## Volatility limited by self-generated hydrogen

Steam can volatilise a solid as a hydroxide and release hydrogen in the same reaction. If the feed contains no hydrogen, the reaction itself sets the hydrogen pressure that opposes it. The equilibrium vapour pressure then follows from the equilibrium constant and the steam pressure.

### Premises and conventions

The reaction is

$$\text{solid}+w\,\mathrm{H_2O(g)}=\text{vapour}+h\,\mathrm{H_2(g)},\qquad h>0. \tag{1}$$

The solid contains no hydrogen, and one vapour molecule contains $c$ hydrogen atoms. The subscripts $v$, $H$ and $w$ on pressures denote vapour, hydrogen and steam. The premises are:

1. The solid is pure, remains present, and has its standard chemical potential. No other solid forms.
2. The gases are ideal. Temperature $T$ and total pressure $P$ are fixed.
3. Reaction (1) is the sole reaction, and it reaches equilibrium.
4. The feed contains steam and possibly an inert gas, but neither hydrogen nor vapour. Each gas parcel keeps all the products formed in it, so diffusion does not separate them.
5. A small fraction of the steam is converted. This premise enters where stated.

The standard pressure $p^\circ$ is 100 kPa, and $K$ is the dimensionless equilibrium constant of reaction (1) as written.

### Equilibrium condition

Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. At equilibrium the Gibbs energy does not change to first order in the extent of reaction:

$$\mu_v+h\mu_H-\mu_s^\circ-w\mu_w=0 .$$

Inserting the potentials and collecting the standard terms into $\Delta G^\circ=\mu_v^\circ+h\mu_H^\circ-\mu_s^\circ-w\mu_w^\circ$ gives

$$\frac{(p_v/p^\circ)(p_H/p^\circ)^h}{(p_w/p^\circ)^w}=K=e^{-\Delta G^\circ/RT}. \tag{2}$$

### Hydrogen balance

Let a parcel enter with $n_0$ moles of steam and $N$ moles of gas in total. After an extent $\xi$ it holds

$$n_v=\xi,\qquad n_H=h\xi,\qquad n_w=n_0-w\xi .$$

All species share the same total pressure and total amount of gas, so their partial pressures are in the ratio of their amounts. Hence

$$p_H=h\,p_v. \tag{3}$$

Substituting (3) into (2) gives

$$h^h\left(\frac{p_v}{p^\circ}\right)^{1+h}=K\left(\frac{p_w}{p^\circ}\right)^w,$$

and the positive root is

$$\boxed{\frac{p_v}{p^\circ}=\left[\frac{K}{h^h}\left(\frac{p_w}{p^\circ}\right)^w\right]^{1/(1+h)}} \tag{4}$$

Here $p_w$ is the steam pressure in the equilibrated gas. Premise 5 has not yet been used.

### Replacing the local steam pressure by the feed value

Let $p_f=n_0P/N$ be the steam pressure of the feed and $X=w\xi/n_0$ the converted fraction of the steam. Hydrogen conservation in (1) requires $2w=c+2h$, so the amount of gas changes by $(1+h-w)\xi=(1-c/2)\xi$. Therefore

$$\frac{p_w}{p_f}=\frac{1-X}{1+(1-c/2)\,\xi/N}. \tag{5}$$

Since $N\ge n_0$, the ratio $\xi/N$ vanishes with $X$, and $p_w\to p_f$. Under premise 5, $p_w$ in (4) may thus be replaced by $p_f$. The amounts also give

$$\frac{X}{1-X}=\frac{w\xi}{n_0-w\xi}=\frac{w\,p_v}{p_w}, \tag{6}$$

so the condition for little conversion is $w\,p_v/p_w\ll1$.

For a vapour with two hydrogen atoms, $c=2$ and $w=1+h$. The standard pressure then cancels from (4), which becomes

$$p_v=\beta p_w,\qquad \beta=\left(\frac{K}{h^h}\right)^{1/(1+h)}. \tag{7}$$

The amount of gas is now unchanged by the reaction, so $p_w=p_f-wp_v$. Inserting this into (7) and solving for $p_v$ gives, without premise 5,

$$p_v=\frac{\beta p_f}{1+w\beta}. \tag{8}$$

The little-conversion value $\beta p_f$ exceeds (8) by the relative amount $w\beta$.

### Hydrogen in the feed

To find what "hydrogen-free" requires, let the feed supply a hydrogen pressure $p_{H,0}$ and keep $p_w$ fixed under premise 5. The balance becomes $p_H=p_{H,0}+hp_v$. Let $p_*$ be the vapour pressure given by (4), and define $u=p_v/p_*$ and $a=p_{H,0}/(hp_*)$. Dividing the new equilibrium condition by the hydrogen-free one gives

$$u(a+u)^h=1,\qquad\text{or}\qquad a=u^{-1/h}-u. \tag{9}$$

The right-hand expression for $a$ falls strictly as $u$ rises, and it is zero at $u=1$. Each $a>0$ therefore has one solution, with $u<1$: added hydrogen lowers the vapour pressure. At $u=1$ the slope is $da/du=-(1+h)/h$, so for small $a$

$$u\simeq1-\frac{h}{1+h}\,a .$$

The feed counts as hydrogen-free when $p_{H,0}\ll hp_*$. In the opposite limit $u\to0$, (9) gives $u\simeq a^{-h}$, and the feed sets the hydrogen pressure.

How much hydrogen can the feed contain before the vapour pressure leaves its hydrogen-free value? The plot shows $u$ from (9) against $a$ for $h=1$ and $h=3$ at fixed $T$ and $p_w$, together with the limits $u=1$ and $u=a^{-h}$, which meet at $a=1$. Each curve passes gradually from one limit to the other and stays below both, and at large $a$ the fall is much steeper for $h=3$.

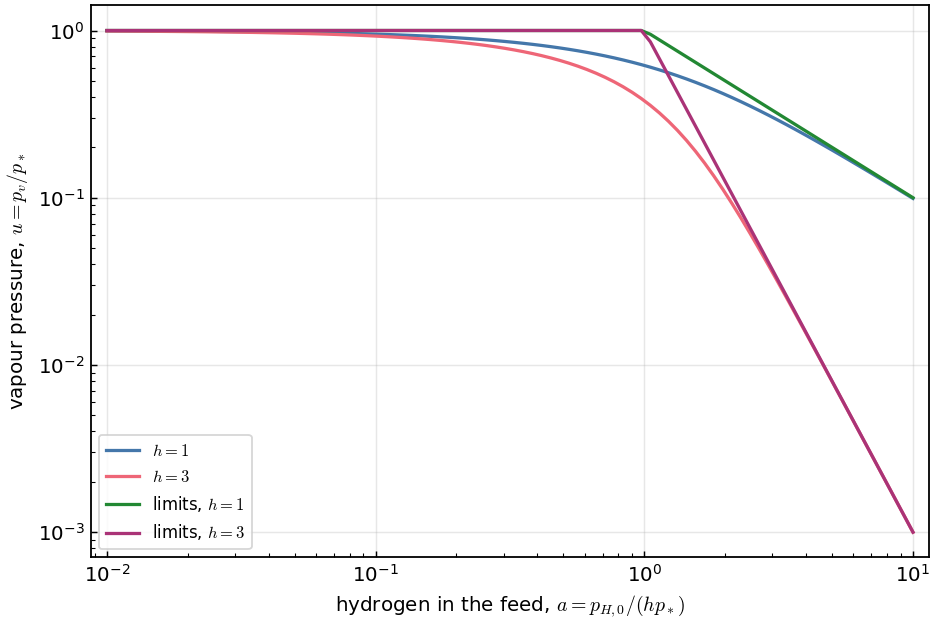

### Temperature dependence

At fixed $p_w$, the logarithm of (4) contains temperature through $\ln K/(1+h)$. With the van 't Hoff relation $d\ln K/dT=\Delta H^\circ/RT^2$,

$$RT^2\left(\frac{\partial\ln p_v}{\partial T}\right)_{p_w}=\frac{\Delta H^\circ}{1+h}. \tag{10}$$

The apparent enthalpy is the reaction enthalpy divided by $1+h$, because the hydrogen pressure rises in proportion to the vapour pressure.

### Tungsten dioxide and tungsten

For tungsten dioxide the reaction is

$$\mathrm{WO_2(s)+2H_2O(g)=WO_2(OH)_2(g)+H_2(g)},$$

with $w=2$, $h=1$ and $c=2$. Equations (7) and (8) give

$$p_v=\sqrt K\,p_w=\frac{\sqrt K\,p_f}{1+2\sqrt K}. \tag{11}$$

For tungsten the reaction is

$$\mathrm{W(s)+4H_2O(g)=WO_2(OH)_2(g)+3H_2(g)},$$

with $w=4$ and $h=3$. If its equilibrium constant is $K_W$, (7) gives $p_v=(K_W/3^3)^{1/4}p_w$ while W remains the solid.

Premise 1 can be compared with the stability of the solid in the saturated gas. Over $\mathrm{WO_2}$ the hydrogen-to-steam ratio is $r=p_H/p_w=\sqrt K$. Consider two competing reactions:

- Oxidation, $\mathrm{WO_2}+z\,\mathrm{H_2O}=\mathrm{WO}_{2+z}+z\,\mathrm{H_2}$ with $z>0$ and constant $K_o$, has $\Delta G=RT\ln(r^z/K_o)$. It has no driving force if $r\ge K_o^{1/z}$.
- Reduction to tungsten is the reverse of $\mathrm{W+2H_2O=WO_2+2H_2}$, whose constant is $K_r$. It has no driving force if $r\le K_r^{1/2}$.

In the saturated gas, $\mathrm{WO_2}$ is therefore stable against these two reactions if

$$K_o^{1/z}\le\sqrt K\le K_r^{1/2}. \tag{12}$$

Outside this window, premise 1 is a kinetic constraint: the transformation of the solid must be blocked.

The corresponding condition for tungsten follows by adding reactions. Oxidation of W to $\mathrm{WO_2}$ followed by volatilisation of $\mathrm{WO_2}$ is the tungsten reaction, so $K_W=K_rK$. Over W the ratio is $r=3(K_W/3^3)^{1/4}$, so $r^4/3=K_W=K_rK$. Stability against $\mathrm{WO_2}$ requires $r^2\ge K_r$, which is equivalent to $K\ge K_r/3$.

### Numerical illustration

Consider a model of $\mathrm{WO_2}$ in which the formation of other solids is blocked. The temperature is 1200 K, and the feed is steam at 10 kPa in an inert gas, without hydrogen. The assumed standard reaction enthalpy and entropy at this temperature are 170 kJ/mol and 55 J/(mol K). With $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, the results for this model are:

| Quantity | Value |
|---|---|
| Equilibrium constant $K$ | 2.97 × 10⁻⁵ |
| Ratio $p_H/p_w=\sqrt K$ | 0.00545 |
| Vapour pressure for little conversion, $\sqrt K\,p_f$ | 54.5 Pa |
| Vapour pressure with steam consumption, (11) | 53.9 Pa |
| Converted fraction of the steam, $X$ | 1.08 % |
| Apparent enthalpy, $\Delta H^\circ/2$ | 85 kJ/mol |

The converted fraction is below one fiftieth, and the little-conversion value exceeds the one with steam consumption by 1.09 %. The self-generated hydrogen has the same partial pressure as the hydroxide vapour, 53.9 Pa.